# The pseudo-Jahn–Teller instability of a two-level system

## The model and the result

A nondegenerate electronic state can lose its stability at a symmetric nuclear configuration when a distortion mixes it with an excited state of different symmetry. In the $(A+B)\otimes b$ problem a totally symmetric state $A$ is mixed with a nondegenerate state $B$ by one coordinate $Q$ of the same symmetry $b$ as that state. We formulate the problem for the trans-bending of Si₂H₄.

The reference configuration is the planar molecule of point group $D_{2h}$, with the $z$ axis along the Si–Si bond and all atoms in the $yz$ plane. Let $Q$ be the signed angle, in radians, between each SiH₂ plane and the Si–Si axis, the two groups being folded to opposite sides of the molecular plane. For $Q>0$ the hydrogen atoms at $z>0$ move towards $+x$ and those at $z<0$ towards $-x$. The coordinate therefore transforms like the product $xz$ and belongs to $b_{2g}$. The identity, $C_2(y)$, the inversion and $\sigma(xz)$ leave the bent structure unchanged and form its group $C_{2h}$. The other four operations of $D_{2h}$ turn $Q$ into $-Q$.

The ground state $|A\rangle$ is taken to be a closed-shell ${}^1A_g$ state. A term of the Hamiltonian linear in $Q$ can connect it with a state $|B\rangle$ of symmetry ${}^1B_{2g}$. In these axes the Si–Si orbitals $\sigma$, $\sigma^*$, $\pi$ and $\pi^*$ belong to $a_g$, $b_{1u}$, $b_{3u}$ and $b_{2g}$. Since $b_{3u}\otimes b_{1u}=a_g\otimes b_{2g}=b_{2g}$, both promotions $\pi\to\sigma^*$ and $\sigma\to\pi^*$ have the required symmetry. The model retains one state of this symmetry.

Let $\hat H(Q)$ be the electronic Hamiltonian for clamped nuclei, including the nuclear repulsion. An operation that reverses $Q$ leaves $|A\rangle$ unchanged and reverses the sign of $|B\rangle$. The diagonal elements of $\hat H$ are consequently even functions of $Q$, and the off-diagonal element is odd. Four premises complete the model.

1. **Two states.** The electronic space is spanned by the real orthonormal states $|A\rangle$ and $|B\rangle$. They are eigenstates of $\hat H(0)$ with energies $-D$ and $+D$, where $D>0$, and they are held fixed as $Q$ varies. The gap at the planar configuration is $2D$.
2. **One coordinate.** All other internal coordinates are frozen, and $Q$ is treated as a real variable without bounds.
3. **Linear coupling.** The off-diagonal element is $FQ$, with the vibronic constant $F=\langle A|\partial\hat H/\partial Q|B\rangle$ taken at $Q=0$. We suppose $F\neq0$ and choose the sign of $|B\rangle$ so that $F>0$.
4. **A common harmonic term.** Both diagonal elements rise by $K_0Q^2/2$, with the same primary force constant $K_0>0$. This is the stiffness that the molecule has when its electronic state is not allowed to change.

In the basis $(|A\rangle,|B\rangle)$ the Hamiltonian is then

$$
\mathbf H(Q)=\frac12K_0Q^2\,\mathbf 1+\begin{pmatrix}-D&FQ\\ FQ&D\end{pmatrix}. \tag{1}
$$

We abbreviate

$$
\Lambda=\frac{F^2}{K_0},\qquad \eta=\frac{D}{\Lambda}=\frac{K_0D}{F^2}, \tag{2}
$$

where $\Lambda$ is an energy and $\eta$ a positive pure number.

The result to be derived has three parts. First, the adiabatic potential sheets are

$$
E_\pm(Q)=\frac12K_0Q^2\pm\sqrt{D^2+F^2Q^2}. \tag{3}
$$

Second, the lower sheet is unstable at $Q=0$ if and only if

$$
D<\frac{F^2}{K_0},\qquad\text{that is,}\qquad\eta<1. \tag{4}
$$

Third, under this condition the lower sheet is a symmetric double well. The positions $\pm Q_0$ of its minima, the barrier $\Delta E$ between them and the curvature $K_{\min}$ at either minimum are given by

$$
Q_0^2=\frac{F^2}{K_0^2}-\frac{D^2}{F^2},\qquad
\Delta E=\frac{K_0}{2F^2}\left(\frac{F^2}{K_0}-D\right)^2,\qquad
K_{\min}=K_0\left(1-\frac{K_0^2D^2}{F^4}\right). \tag{5}
$$

The first derivation solves the electronic problem at each $Q$ and then examines the resulting function of $Q$. The second keeps the electronic state as a variable and eliminates the nuclear coordinate first.

## First derivation: diagonalisation at fixed geometry

### The two sheets

Write an eigenvalue of (1) as $E=K_0Q^2/2+\varepsilon$. The secular equation is

$$
\begin{vmatrix}-D-\varepsilon&FQ\\ FQ&D-\varepsilon\end{vmatrix}=\varepsilon^2-D^2-F^2Q^2=0 .
$$

Its roots are $\varepsilon=\pm W$, with

$$
W(Q)=\sqrt{D^2+F^2Q^2},
$$

which proves (3). The separation $2W$ of the sheets is at least $2D$. They do not touch, and both are smooth functions of $Q$.

From $W^2=D^2+F^2Q^2$ we have $W'=F^2Q/W$, where a prime denotes differentiation with respect to $Q$. A second differentiation gives

$$
W''=\frac{F^2}{W}-\frac{F^4Q^2}{W^3}=\frac{F^2\,(W^2-F^2Q^2)}{W^3}=\frac{F^2D^2}{W^3}.
$$

The slopes and curvatures of the sheets are therefore

$$
E_\pm'=Q\left(K_0\pm\frac{F^2}{W}\right),\qquad
E_\pm''=K_0\pm\frac{F^2D^2}{W^3}. \tag{6}
$$

The upper sheet has positive curvature everywhere and a single minimum at $Q=0$.

### The criterion

At the planar configuration $W=D$, and the curvature of the lower sheet is

$$
K(0)\equiv E_-''(0)=K_0-\frac{F^2}{D}=K_0\left(1-\frac1\eta\right). \tag{7}
$$

The mixing subtracts $F^2/D$ from the primary force constant, and $K(0)$ is negative when (4) holds.

The shape of the whole sheet follows from the factor $K_0-F^2/W$ in its slope. Since $W$ increases strictly with $|Q|$ and without bound, this factor increases strictly from $K(0)$ at the origin towards $K_0$ at large $|Q|$. There are three cases.

- For $\eta>1$ the factor is positive everywhere. The slope has the sign of $Q$, and the origin is the single minimum.
- For $\eta=1$ the factor vanishes at the origin and is positive elsewhere. The origin is still the single minimum, although its curvature is zero.
- For $\eta<1$ the factor starts negative and passes through zero at one value of $|Q|$. The origin is a maximum, flanked by two equivalent minima.

This proves that (4) is both necessary and sufficient. The binomial expansion of the square root, valid for $F|Q|<D$, shows the form of the well in the borderline case:

$$
E_-(Q)=-D+\frac12\left(K_0-\frac{F^2}{D}\right)Q^2+\frac{F^4}{8D^3}\,Q^4+O(Q^6).
$$

At $\eta=1$ the quadratic term vanishes, and the leading term that confines the coordinate is quartic.

### The double well

Let $\eta<1$. By (6), the slope vanishes away from the origin where $W$ takes the value

$$
W(Q_0)=\frac{F^2}{K_0}=\Lambda. \tag{8}
$$

Squaring gives $D^2+F^2Q_0^2=F^4/K_0^2$, so that

$$
Q_0^2=\frac{F^2}{K_0^2}-\frac{D^2}{F^2}=\frac{F^2}{K_0^2}\,(1-\eta^2).
$$

Equation (8) also shows that the vertical gap at the minima is $2\Lambda$, whatever the value of $D$ within the unstable range.

The energy of the minima follows by inserting $Q_0^2$ and (8) in (3):

$$
E_-(Q_0)=\frac{F^2}{2K_0}-\frac{K_0D^2}{2F^2}-\frac{F^2}{K_0}=-\frac{F^2}{2K_0}-\frac{K_0D^2}{2F^2}.
$$

The maximum between them has the energy $E_-(0)=-D$. The barrier is the difference,

$$
\Delta E=\frac{F^2}{2K_0}-D+\frac{K_0D^2}{2F^2}=\frac{K_0}{2F^2}\left(\frac{F^2}{K_0}-D\right)^2 .
$$

Finally, (8) inserted in the second of equations (6) gives

$$
K_{\min}=K_0-F^2D^2\,\frac{K_0^3}{F^6}=K_0\left(1-\frac{K_0^2D^2}{F^4}\right),
$$

which completes (5).

The lower eigenvector $a|A\rangle+b|B\rangle$ satisfies $(W-D)\,a+FQ\,b=0$, the first row of the eigenvalue equation. With $F^2Q^2=W^2-D^2$ this gives $b^2/a^2=(W-D)/(W+D)$. After normalisation the weight of the excited state is

$$
b^2=\frac{W-D}{2W}. \tag{9}
$$

It is zero at the planar configuration and $(1-\eta)/2$ at the minima.

## Second derivation: variation of the electronic state

### The energy as a function of two variables

By the Rayleigh–Ritz principle, $E_-(Q)$ is the least expectation value of $\mathbf H(Q)$ over normalised electronic states. Apart from an overall phase, any such state can be written as

$$
|\theta,\varphi\rangle=\cos\frac\theta2\,|A\rangle-e^{i\varphi}\sin\frac\theta2\,|B\rangle,\qquad 0\le\theta\le\pi .
$$

The diagonal elements $\mp D$ contribute $-D[\cos^2(\theta/2)-\sin^2(\theta/2)]$ to the expectation value, and the off-diagonal elements contribute $-2FQ\sin(\theta/2)\cos(\theta/2)\cos\varphi$. Hence

$$
\langle\mathbf H\rangle=\frac12K_0Q^2-D\cos\theta-FQ\sin\theta\cos\varphi .
$$

This is linear in $\cos\varphi$, so its extreme values are reached at $\cos\varphi=\pm1$. Both signs are covered if we set $\varphi=0$ and let $\theta$ run over $-\pi<\theta\le\pi$. The function to be studied is

$$
\mathcal E(Q,\theta)=\frac12K_0Q^2-D\cos\theta-FQ\sin\theta,\qquad
E_-(Q)=\min_\theta\mathcal E(Q,\theta). \tag{10}
$$

The lowest points of the sheet $E_-$ are the lowest points of $\mathcal E$ in both variables together, and the two minimisations can be carried out in either order.

At fixed $\theta$ the nuclei move in a parabola of stiffness $K_0$ under the constant force $F\sin\theta$. Completing the square in $Q$ gives

$$
\mathcal E=\frac12K_0\left(Q-\frac{F}{K_0}\sin\theta\right)^2+U(\theta),\qquad
U(\theta)=-D\cos\theta-\frac\Lambda2\sin^2\theta .
$$

The function $U$ is the energy of a prescribed electronic state after the nuclei have relaxed around it. Relative to $\theta=0$, the mixing costs the promotion energy $D(1-\cos\theta)$ and gains the relaxation energy $(\Lambda/2)\sin^2\theta$.

With $\sin^2\theta=1-\cos^2\theta$ and $D=\eta\Lambda$, the function $U$ is a quadratic in $\cos\theta$, and a second square can be completed:

$$
\mathcal E=\frac12K_0\left(Q-\frac{F}{K_0}\sin\theta\right)^2+\frac\Lambda2\,(\cos\theta-\eta)^2-\frac\Lambda2\,(1+\eta^2). \tag{11}
$$

The energy is now a constant plus two non-negative terms.

### The criterion and the minima

For any $\theta$ the first square in (11) can be made zero by the choice of $Q$. Whether the second can be made zero depends on $\eta$.

If $\eta\ge1$, the value of $\cos\theta$ nearest to $\eta$ is 1. The second square is least at $\theta=0$, and the first then requires $Q=0$. The planar configuration with the pure state $|A\rangle$ is the unique lowest point, and it is stable.

If $\eta<1$, both squares vanish at the two points $(Q_0,\theta_0)$ and $(-Q_0,-\theta_0)$, where

$$
\cos\theta_0=\eta,\qquad Q_0=\frac{F}{K_0}\sin\theta_0=\frac{F}{K_0}\sqrt{1-\eta^2},\qquad 0<\theta_0<\frac\pi2. \tag{12}
$$

Their common energy is $\mathcal E_{\min}=-(\Lambda/2)(1+\eta^2)$. The square of $Q_0$ in (12) is the first formula of (5). The weight of the excited state at these points is $\sin^2(\theta_0/2)=(1-\eta)/2$.

To see that the origin is then unstable, follow the path $Q=(F/K_0)\sin\theta$, on which $\mathcal E=U(\theta)$. As $|\theta|$ grows from 0 to $\theta_0$, the cosine falls from 1 to $\eta$, and $U$ decreases strictly from $-D$ to $\mathcal E_{\min}$. The sheet $E_-$ lies at or below the energy on this path, and $E_-(0)=\min_\theta(-D\cos\theta)=-D$. Therefore

$$
E_-(Q)<E_-(0)\qquad\text{for}\quad 0<|Q|\le Q_0. \tag{13}
$$

The criterion (4) has appeared here as the condition that $\cos\theta=\eta$ have a solution other than $\theta=0$.

### The barrier

By (13), the highest point of the lower sheet between the two minima is $Q=0$, with energy $-D$. The barrier is thus

$$
\Delta E=-D-\mathcal E_{\min}=\frac\Lambda2\,(1+\eta^2)-\eta\Lambda=\frac\Lambda2\,(1-\eta)^2. \tag{14}
$$

Substitution of (2) turns this into the second formula of (5).

### The curvatures

The curvature of the sheet describes a displacement during which the electronic state readjusts. Let $\theta(Q)$ be the angle that minimises (10) at given $Q$, and denote partial derivatives by subscripts. The second derivatives are

$$
\mathcal E_{QQ}=K_0,\qquad \mathcal E_{Q\theta}=-F\cos\theta,\qquad \mathcal E_{\theta\theta}=D\cos\theta+FQ\sin\theta .
$$

As a function of $\theta$, the energy is a constant plus a sinusoid of nonzero amplitude. It has one minimum in each period, and $\mathcal E_{\theta\theta}>0$ there. By the implicit function theorem $\theta(Q)$ is smooth, and differentiation of the condition $\mathcal E_\theta=0$ gives $\theta'=-\mathcal E_{Q\theta}/\mathcal E_{\theta\theta}$. The same condition reduces the slope of the sheet to $E_-'=\mathcal E_Q$. Differentiating once more,

$$
E_-''=\mathcal E_{QQ}+\mathcal E_{Q\theta}\,\theta'=K_0-\frac{F^2\cos^2\theta}{D\cos\theta+FQ\sin\theta}. \tag{15}
$$

At the origin $\theta=0$, and (15) gives $K_0-F^2/D$. At the minima (12) the denominator is $\Lambda\eta^2+\Lambda(1-\eta^2)=\Lambda$, so that

$$
K_{\min}=K_0-\frac{F^2\eta^2}{\Lambda}=K_0(1-\eta^2),
$$

which is the third formula of (5).

The energy along the path used for (13) has a different curvature. On that path $d^2U/d\theta^2=\Lambda(1-\eta^2)$ and $dQ/d\theta=(F/K_0)\eta$ at $\theta_0$, which gives the curvature $K_0(1-\eta^2)/\eta^2$ with respect to $Q$. This exceeds $K_{\min}$ by the factor $1/\eta^2$. The path optimises the geometry for each electronic state, whereas the adiabatic sheet optimises the electronic state for each geometry, so the force constant has to be taken from (15).

### The complete sheets

The criterion and the three quantities in (5) have been obtained without the eigenvalues. These follow from (10) as well. The sum $D\cos\theta+FQ\sin\theta$ is the scalar product of the vector $(D,FQ)$ with the unit vector $(\cos\theta,\sin\theta)$. By the Cauchy–Schwarz inequality it lies between $\pm\sqrt{D^2+F^2Q^2}$, and it reaches these bounds when the vectors are parallel or antiparallel. The least and greatest expectation values of a two-level Hamiltonian are its two eigenvalues, so (3) follows. The lower sheet belongs to the parallel orientation,

$$
\tan\theta(Q)=\frac{FQ}{D},\qquad |\theta|<\frac\pi2. \tag{16}
$$

## The shape of the well and a trans-bending model

When lengths along $Q$ are measured in units of $F/K_0$ and energies in units of $\Lambda$, the shape of the lower sheet is fixed by $\eta$. For $\eta<1$, equations (5) and (7) give two ratios that are free of these scales:

$$
\frac{K_{\min}}{|K(0)|}=\eta\,(1+\eta),\qquad
\frac{\Delta E}{K_{\min}Q_0^2}=\frac{1}{2(1+\eta)^2}. \tag{17}
$$

As $\eta$ approaches 1 from below, the ratios tend to 2 and 1/8. The minima merge continuously with the origin: $Q_0$ vanishes as $(1-\eta)^{1/2}$, $K_{\min}$ as $1-\eta$ and $\Delta E$ as $(1-\eta)^2$. In the opposite limit $D\to0$ the lower sheet becomes $K_0Q^2/2-F|Q|$, a pair of displaced parabolas that meet in a cusp. Then $Q_0\to F/K_0$, $\Delta E\to F^2/2K_0$ and $K_{\min}\to K_0$.

For a numerical model of the trans-bending we assume $K_0$ = 4 eV rad⁻², $F$ = 3.5 eV rad⁻¹ and $D$ = 2.5 eV. The numbers that follow belong to this model and are not data on the real Si₂H₄ molecule.

The threshold is $\Lambda$ = 3.06 eV, so that $\eta$ = 0.816 and the planar form is unstable. The vibronic term $F^2/D$ = 4.90 eV rad⁻² outweighs $K_0$ and leaves $K(0)$ = −0.900 eV rad⁻². The two $C_{2h}$ minima lie at $Q_0$ = 0.505 rad, or 29.0°, on either side of the plane. Their curvature is 1.33 eV rad⁻², and the excited state has there a weight of 9.18%.

On going from the planar form to a minimum, the mixing lowers the energy by $\Lambda-D$ = 562.5 meV, while the harmonic term raises it by $K_0Q_0^2/2$ = 510.8 meV. The difference is the barrier, $\Delta E$ = 51.7 meV.

The table shows the effect of the gap for four assumed values of $D$ at the same $K_0$ and $F$.

| $D$ (eV) | $\eta$ | $K(0)$ (eV rad⁻²) | Bending angle at the minimum (degrees) | $\Delta E$ (meV) | Curvature at the minimum (eV rad⁻²) |
|---|---|---|---|---|---|
| 2.0 | 0.653 | −2.12 | 38.0 | 184 | 2.29 |
| 2.5 | 0.816 | −0.900 | 29.0 | 51.7 | 1.33 |
| 3.0 | 0.980 | −0.0833 | 10.1 | 0.638 | 0.162 |
| 3.5 | 1.14 | 0.500 | 0 | no barrier | 0.500 |

In the last row $D$ exceeds $\Lambda$ and the model is planar, but the coupling still reduces its bending force constant below $K_0$.

The two minima become shallower and move together as the gap widens, and a single well remains once $D$ passes $\Lambda$ = 3.06 eV. The curves show the lower sheet (3), measured from its value at the planar configuration, for the four values of $D$ in the table at $K_0$ = 4 eV rad⁻² and $F$ = 3.5 eV rad⁻¹. At $D$ = 3.0 eV, just below the threshold, the barrier of 0.638 meV is too small to be seen on this scale, and the well appears flat-bottomed.

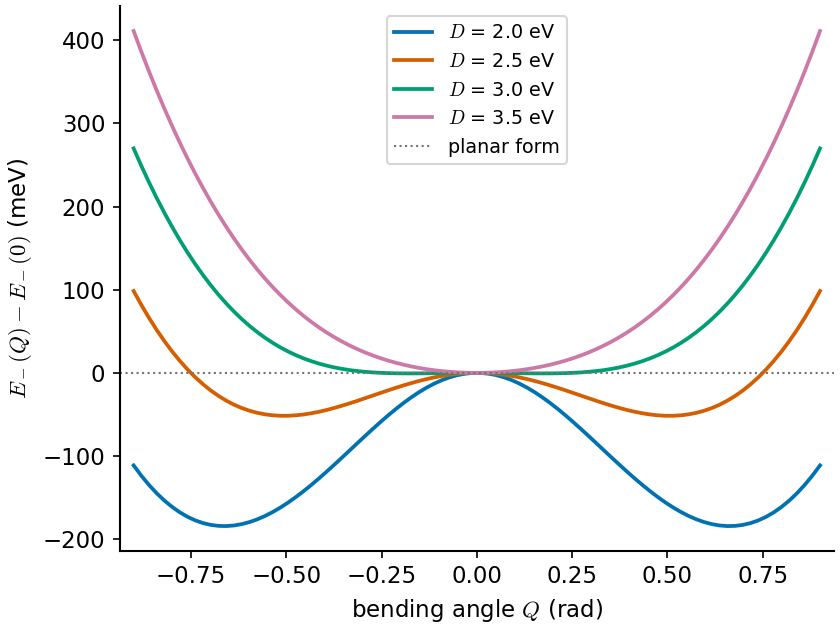

## What each route assumes

### Premises common to both

Both derivations start from the matrix (1), and the formulas (3) to (5) hold under premises 1 to 4. Neither derivation of these formulas expands in $FQ/D$, so within the model there is no restriction on the strength of the coupling. Both treat the nuclei as clamped. The quantity $\Delta E$ is accordingly a difference of potential energies and contains no zero-point energy.

To use $E_-$ as the potential for nuclear motion requires a further premise, the Born–Oppenheimer approximation. It drops the terms in which the nuclear kinetic operator differentiates the electronic state. With the angle (16), the adiabatic states are

$$
|-\rangle=\cos\frac\theta2\,|A\rangle-\sin\frac\theta2\,|B\rangle,\qquad
|+\rangle=\sin\frac\theta2\,|A\rangle+\cos\frac\theta2\,|B\rangle ,
$$

and the dropped terms are built from the non-adiabatic coupling

$$
\tau(Q)=\Big\langle+\Big|\frac{\partial}{\partial Q}\Big|-\Big\rangle=-\frac{\theta'}{2}=-\frac{FD}{2\,(D^2+F^2Q^2)} .
$$

Its magnitude is greatest at the planar configuration, where it equals $F/2D$, and it is smaller by the factor $\eta^2$ at the minima of the double well.

### The first route

Diagonalisation uses premise 1 to make the secular equation a quadratic, and it uses $D>0$ to make the roots differentiable at $Q=0$. It yields both sheets at the outset, and the analysis of the slope accounts for all their stationary points.

The equality of the two primary force constants is not needed for the diagonalisation. If the diagonal elements are $-D+K_AQ^2/2$ and $D+K_BQ^2/2$, the same secular equation gives

$$
E_-=\frac{K_A+K_B}{4}\,Q^2-\sqrt{\left(D+\frac{K_B-K_A}{4}\,Q^2\right)^2+F^2Q^2}.
$$

To second order in $Q$ the square root is $D+(K_B-K_A)Q^2/4+F^2Q^2/2D$. The constant $K_B$ cancels, and the curvature at the origin is $K_A-F^2/D$. For $K_A>0$ that curvature is negative when $D<F^2/K_A$, so it is the stiffness of the ground state that enters the criterion. The equality $K_A=K_B$ is used in (6) and (8), and through them in the formulas (5).

### The second route

The variational route rests on the Rayleigh–Ritz principle and on the freedom to minimise over $Q$ and $\theta$ in either order. It uses $K_0>0$ so that the minimum over $Q$ exists for every electronic state. It uses premises 3 and 4 to obtain the two squares of (11): the force must be independent of $Q$, and the stiffness independent of $\theta$. With unequal force constants the stiffness would be $K_A\cos^2(\theta/2)+K_B\sin^2(\theta/2)$, and the relaxation energy would no longer be $(\Lambda/2)\sin^2\theta$.

Premise 1 enters this route in the statement that the trial states exhaust the electronic space. Without it the route still gives a bound. Suppose that the space contains further states, that (1) remains the block of the Hamiltonian in the span of $|A\rangle$ and $|B\rangle$, and that $|A\rangle$ remains the ground state at $Q=0$. The lowest sheet $E_g$ of the enlarged problem then satisfies

$$
E_g(Q)\le E_-(Q),\qquad E_g(0)=E_-(0)=-D .
$$

For $\eta<1$, inequality (13) carries over to $E_g$, and (14) gives $E_g(0)-E_g(Q_0)\ge\Delta E$. In the enlarged space the condition $D<F^2/K_0$ is therefore still sufficient for the instability of the planar configuration, and the two-level barrier $\Delta E$ is a lower bound on the energy gained by trans-bending.